\section*{Ballistic heat equation of the harmonic chain}

\subsection*{1. Model and result}

Infinite chain of equal masses $m$ at $x_n=na$, equal nearest-neighbour springs $K$, longitudinal displacements $u_n$, velocities $v_n=\dot u_n$:
\begin{equation}
m\ddot u_n=K(u_{n+1}-2u_n+u_{n-1}).
\end{equation}
Notation: $\omega_e=\sqrt{K/m}$, top frequency $\omega_m=2\omega_e$, sound speed $c=a\omega_e=a\omega_m/2$.

Initial state: $u_n(0)=0$; random velocities with zero mean and
\begin{equation}
\langle v_n(0)v_j(0)\rangle=\frac{k_B}{m}\,T_i(x_n)\,\delta_{nj},
\end{equation}
with $T_i$ bounded. The kinetic temperature is defined by $k_BT_n(t)=m\langle v_n(t)^2\rangle$.

\textbf{Result.} (i) For uniform $T_i=T_0$,
\begin{equation}
T(t)=\frac{T_0}{2}\left[1+J_0(2\omega_m t)\right].
\end{equation}
(ii) For $T_i$ smooth on the scale $a$, $T$ is a fast oscillating part plus a slow field $\Theta(x,t)$ that starts from half the initial profile, $\Theta(x,0)=T_i(x)/2$, with $\Theta_t(x,0)=0$, and obeys
\begin{equation}
\Theta_{tt}+\frac1t\,\Theta_t=c^2\,\Theta_{xx},
\end{equation}
\begin{equation}
\Theta(x,t)=\frac1\pi\int_0^\pi\Theta(x-ct\cos\theta,0)\,d\theta .
\end{equation}

\subsection*{2. Route A: normal modes}

\textbf{Propagator.} A plane wave $e^{ikna}$ oscillates at $\omega_k=\omega_m\sin(ka/2)$. The sign of $\omega_k$ is free, since it enters through a cosine. With $u_n(0)=0$ the velocity amplitude of each mode is multiplied by $\cos\omega_kt$, so
\begin{equation}
v_n(t)=\sum_jG_{n-j}(t)\,v_j(0),\qquad
G_l(t)=\frac{a}{2\pi}\int_{-\pi/a}^{\pi/a}e^{ikla}\cos(\omega_kt)\,dk .
\end{equation}
Square and average. Cross terms vanish because the initial velocities are uncorrelated:
\begin{equation}
T_n(t)=\sum_jG_{n-j}(t)^2\,T_i(x_j).
\end{equation}

\textbf{One Fourier component.} This map is linear in $T_i$, so take $T_i=e^{iqx}$. Then $T_n=R_q(t)\,e^{iqx_n}$. The convolution theorem, followed by a shift of $k$ by $q/2$, gives
\begin{equation}
R_q=\sum_lG_l^2e^{-iqla}
=\frac{a}{2\pi}\int_{-\pi/a}^{\pi/a}\cos(\omega_{k+q/2}t)\cos(\omega_{k-q/2}t)\,dk .
\end{equation}
The product of cosines is half the sum of cosines of the difference and sum frequencies:
\begin{align}
\omega_{k+q/2}-\omega_{k-q/2}&=2\omega_m\sin\frac{qa}{4}\cos\frac{ka}{2},\\
\omega_{k+q/2}+\omega_{k-q/2}&=2\omega_m\cos\frac{qa}{4}\sin\frac{ka}{2}.
\end{align}
With $J_0(z)=\frac1\pi\int_0^\pi\cos(z\cos\theta)\,d\theta$ the average over $k$ is
\begin{equation}
R_q(t)=\frac12\left[J_0\!\left(2\omega_mt\sin\frac{qa}{4}\right)+J_0\!\left(2\omega_mt\cos\frac{qa}{4}\right)\right].
\end{equation}
No long-wave approximation has been made so far.

\textbf{Fast part.} At $q=0$ the first term is $\frac12$ and the second is $\frac12J_0(2\omega_mt)$. This is (i).

\textbf{Slow part.} Let $qa\to0$ at fixed $cqt$. Then $2\omega_mt\sin(qa/4)\to\omega_maqt/2=cqt$. Each component of $\Theta$ therefore evolves as
\begin{equation}
e^{iqx}J_0(cqt)=\frac1\pi\int_0^\pi e^{iq(x-ct\cos\theta)}\,d\theta ,
\end{equation}
where the odd part of the exponential integrates to zero. Summing components with weights taken from $\Theta(x,0)=T_i/2$ gives the integral solution. Bessel's equation,
\begin{equation}
\left(\partial_t^2+\frac1t\,\partial_t\right)J_0(cqt)=-c^2q^2J_0(cqt),
\end{equation}
turns into the differential equation in (ii), since $-q^2$ represents $\partial_x^2$.

\subsection*{3. Route B: covariances on an interlaced lattice}

No modes and no Fourier transform are used here.

\textbf{First-order form.} Put velocities on even sites and scaled bond stretches on odd sites of a lattice with spacing $a/2$:
\begin{equation}
w_{2n}=v_n,\qquad w_{2n+1}=\omega_e(u_{n+1}-u_n).
\end{equation}
Newton's equation and the time derivative of the stretch take the same form:
\begin{equation}
\dot w_j=\omega_e(w_{j+1}-w_{j-1}).
\end{equation}

\textbf{Covariance.} Let $C_{jl}=(m/k_B)\langle w_jw_l\rangle$. Let $P$ raise the first index by one and $Q$ the second. Then
\begin{equation}
\dot C=\omega_e(P-P^{-1}+Q-Q^{-1})C=\omega_e(1-P^{-1}Q^{-1})(P+Q)\,C .
\end{equation}
Initially $C_{jl}=F_j\delta_{jl}$, where $F_j=T_i(ja/2)$ for even $j$ and $F_j=0$ for odd $j$.

\textbf{Diagonal.} Expand the solution in powers of $t$ and read off $D_j=C_{jj}$. The factor $PQ\equiv S$ moves along the diagonal. In $(P+Q)^s$ a term contributes to $D$ when it has equal powers of $P$ and $Q$. Hence $s=2p$, with coefficient $\binom{2p}{p}$. Since $(1-S^{-1})^{2p}S^p=(S-2+S^{-1})^p$,
\begin{equation}
D(t)=\sum_{p=0}^\infty\frac{(\omega_et)^{2p}}{(p!)^2}\,\Delta^pF,\qquad
\Delta F_j=F_{j+1}-2F_j+F_{j-1}.
\end{equation}
The series converges for all $t$, because $|\Delta^pF|\le4^p\max|F|$. Differentiating term by term,
\begin{equation}
\ddot D_j+\frac1t\,\dot D_j=\omega_m^2\,(D_{j+1}-2D_j+D_{j-1}).
\end{equation}
This is the ballistic heat equation on the lattice, before any continuum limit.

\textbf{Splitting.} Extend $T_i$ smoothly to the odd sites and write
\begin{equation}
F_j=\frac12T_i(ja/2)+\frac12(-1)^jT_i(ja/2).
\end{equation}
The equation is linear, so the two halves evolve separately.

\textbf{Fast part.} For $T_i=T_0$ the staggered half satisfies $\Delta(-1)^j=-4(-1)^j$, and its series is
\begin{equation}
\sum_p\frac{(-4\omega_e^2t^2)^p}{(p!)^2}=J_0(4\omega_et)=J_0(2\omega_mt).
\end{equation}
Even sites give (i). Odd sites give $\frac{T_0}{2}[1-J_0(2\omega_mt)]$, the corresponding measure of bond energy. The two add to $T_0$: the fast stage exchanges kinetic and potential energy.

\textbf{Slow part.} On the smooth half $\Delta\to(a^2/4)\,\partial_x^2$, and $\omega_m^2a^2/4=c^2$. This is the differential equation in (ii). The series becomes
\begin{equation}
\Theta(x,t)=\sum_p\frac{(ct/2)^{2p}}{(p!)^2}\,\partial_x^{2p}\Theta(x,0).
\end{equation}
Because $\frac1\pi\int_0^\pi\cos^{2p}\theta\,d\theta=4^{-p}\binom{2p}{p}$ and odd powers average to zero, this is the Taylor expansion of the integral solution in $ct\cos\theta$.

\subsection*{4. Grating and step}

\textbf{Grating.} For $T_i=T_b+A\cos qx$ with $T_b\ge|A|$,
\begin{equation}
\Theta=\frac{T_b}{2}+\frac A2\,J_0(cqt)\cos qx .
\end{equation}
The contrast changes sign at each zero of $J_0$: hot and cold stripes exchange places.

\textbf{Step.} Let $T_i=T_L$ for $x<0$ and $T_R$ for $x>0$, understood as the limit of a smoothed step whose width is large against $a$ and small against $ct$. For $|x|<ct$ the fraction of the interval $0<\theta<\pi$ with $x-ct\cos\theta>0$ is $\frac12+\frac1\pi\arcsin(x/ct)$, so
\begin{equation}
\Theta=\frac{T_L+T_R}{4}+\frac{T_R-T_L}{2\pi}\arcsin\frac{x}{ct}.
\end{equation}
Outside, $\Theta$ keeps the values $T_L/2$ and $T_R/2$. The fronts move at speed $c$.

\textbf{Model carbyne chain.} Carbon masses of 12 amu with equal bonds; assumed spacing $a=$ 0.13 nm and assumed spring constant $K=$ 900 N/m. These give $c=$ 27.6 km/s and $\omega_m=$ 425 ps$^{-1}$. A grating of period 100 nm spans 769 spacings. Its slow contrast first vanishes at $t=$ 1.39 ps. Amplitudes relative to the initial $A$:

\begin{center}
\begin{tabular}{ccc}
$t$ (ps) & slow part, $\frac12J_0(cqt)$ & slow and fast, $R_q(t)$\\ \hline
0.5 & 0.410 & 0.391\\
1 & 0.189 & 0.195\\
2 & -0.188 & -0.198
\end{tabular}
\end{center}

In the last row the slow contrast is inverted. At late times both Bessel functions in $R_q$ follow $J_0(z)\simeq\sqrt{2/(\pi z)}\cos(z-\pi/4)$. The ratio of the fast to the slow envelope then tends to $\sqrt{\tan(qa/4)}$, here 0.045.

The grating amplitude relative to the initial $A$ is plotted against time for the same chain, but with a much shorter grating period of 1.3 nm, so that the fast and slow stages are visible together. The full $R_q(t)$ starts at 1 and oscillates with decreasing amplitude about the slow part, which starts at one half. The slow part itself passes through zero at 18 fs and becomes negative: the slow contrast is inverted.

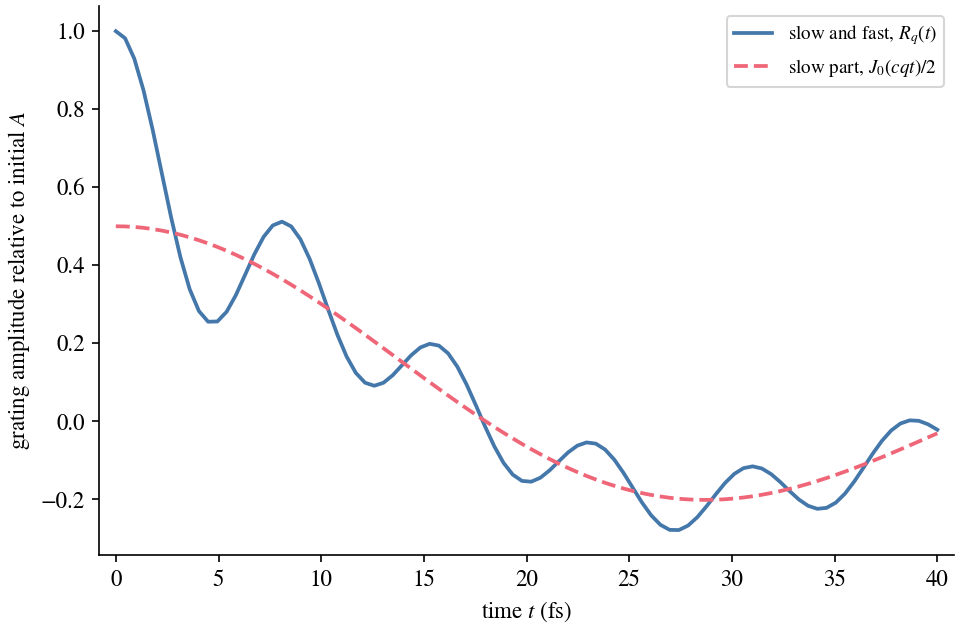

\subsection*{5. What each route assumes}

\textbf{Both routes.}
\begin{itemize}
\item Classical harmonic motion, equal masses and springs, an infinite chain.
\item Zero initial displacements; zero-mean, uncorrelated initial velocities. Their variances enter, so a Gaussian distribution is not required.
\item Reading $T$ as an equilibrium temperature through classical equipartition needs $k_BT\gg\hbar\omega_m$. For the model chain $\hbar\omega_m/k_B=$ 3250 K.
\end{itemize}

\textbf{Route A.}
\begin{itemize}
\item The profile is a superposition of plane waves.
\item The slow law needs $qa\ll1$ for the wavenumbers present. Expanding the sine, the lattice phase lags $cqt$ by $\frac16(qa/4)^2\,cqt$ to leading order; this lag must be small against 1.
\end{itemize}

\textbf{Route B.}
\begin{itemize}
\item The lattice equation needs a bounded profile and no plane waves.
\item The continuum equation needs a profile smooth enough to replace $\Delta$ by $(a^2/4)\,\partial_x^2$ over the time considered.
\item Summing the derivative series to the integral needs $\Theta(x,0)$ to equal its Taylor series over distances up to $ct$.
\end{itemize}

\textbf{Agreement.} Inserting $e^{iqja/2}$ into the lattice equation gives $\Delta\to-4\sin^2(qa/4)$, hence $J_0(2\omega_mt\sin(qa/4))$. This is the slow term of Route A before its long-wave limit.